Atoms land at random on a long row of sites and hop left and right along it. When two of them meet they stick for good and form an island, which then catches every atom that reaches it. How many atoms does an average island hold?

The figure comes from a model of this process in which each island is treated as a point, however many atoms it has caught. $F$ is the rate at which atoms land on each site, $D$ the rate of hopping to each neighbouring site, and $\theta$ the number of atoms landed per site so far. The grey dots come from simulations that follow every atom.

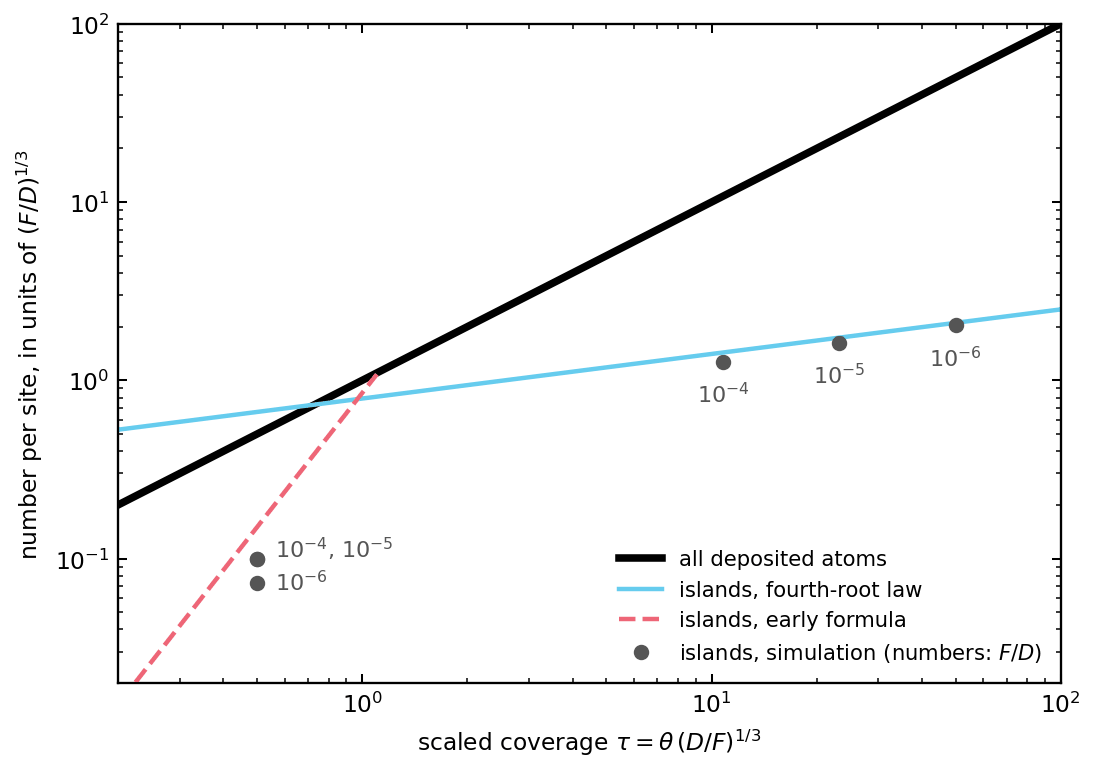

Island size has no axis here, but it can be read as a distance. Find the dot marked $10^{-6}$ on the right and go straight up to the black line. The dot gives the number of islands, the line the number of atoms that have landed, both in the same unit. Divide one by the other and the unit cancels:

$$\text{atoms per island} \approx \frac{50}{2} = 25.$$

On a logarithmic axis, equal distances mean equal ratios, so the length of your vertical step is itself a measure of island size.

Now take the same step from the right-hand dot marked $10^{-4}$. It is shorter, and the division gives only about a third as many atoms per island. All three dots on the right belong to the same coverage, $\theta = 0.5$, so the same number of atoms has landed in each case. What differs is $F/D$. If atoms hop a hundred times faster for the same landing rate, each island ends up about three times as large, and there are about a third as many islands. The dots nevertheless climb to the right, because the unit on the vertical axis, $(F/D)^{1/3}$, shrinks faster than the number of islands does.

The division relies on nearly every landed atom being in an island. On the right this holds: a wandering atom is soon caught, and the stretch between two neighbouring islands holds, on average, far less than one loose atom. On the left, at $\tau = 0.5$, loose atoms may still make up a large share. There the step from the upper dot to the black line gives a ratio of 5, which is only an upper limit. Since an island needs at least two atoms, the mean size lies between 2 and 5.

Where there is no dot on the right, the blue line can take its place: it is the law that the island number approaches when hopping is very fast compared with landing. Use it at the right-hand edge of the figure to estimate the mean island size at $\tau = 100$.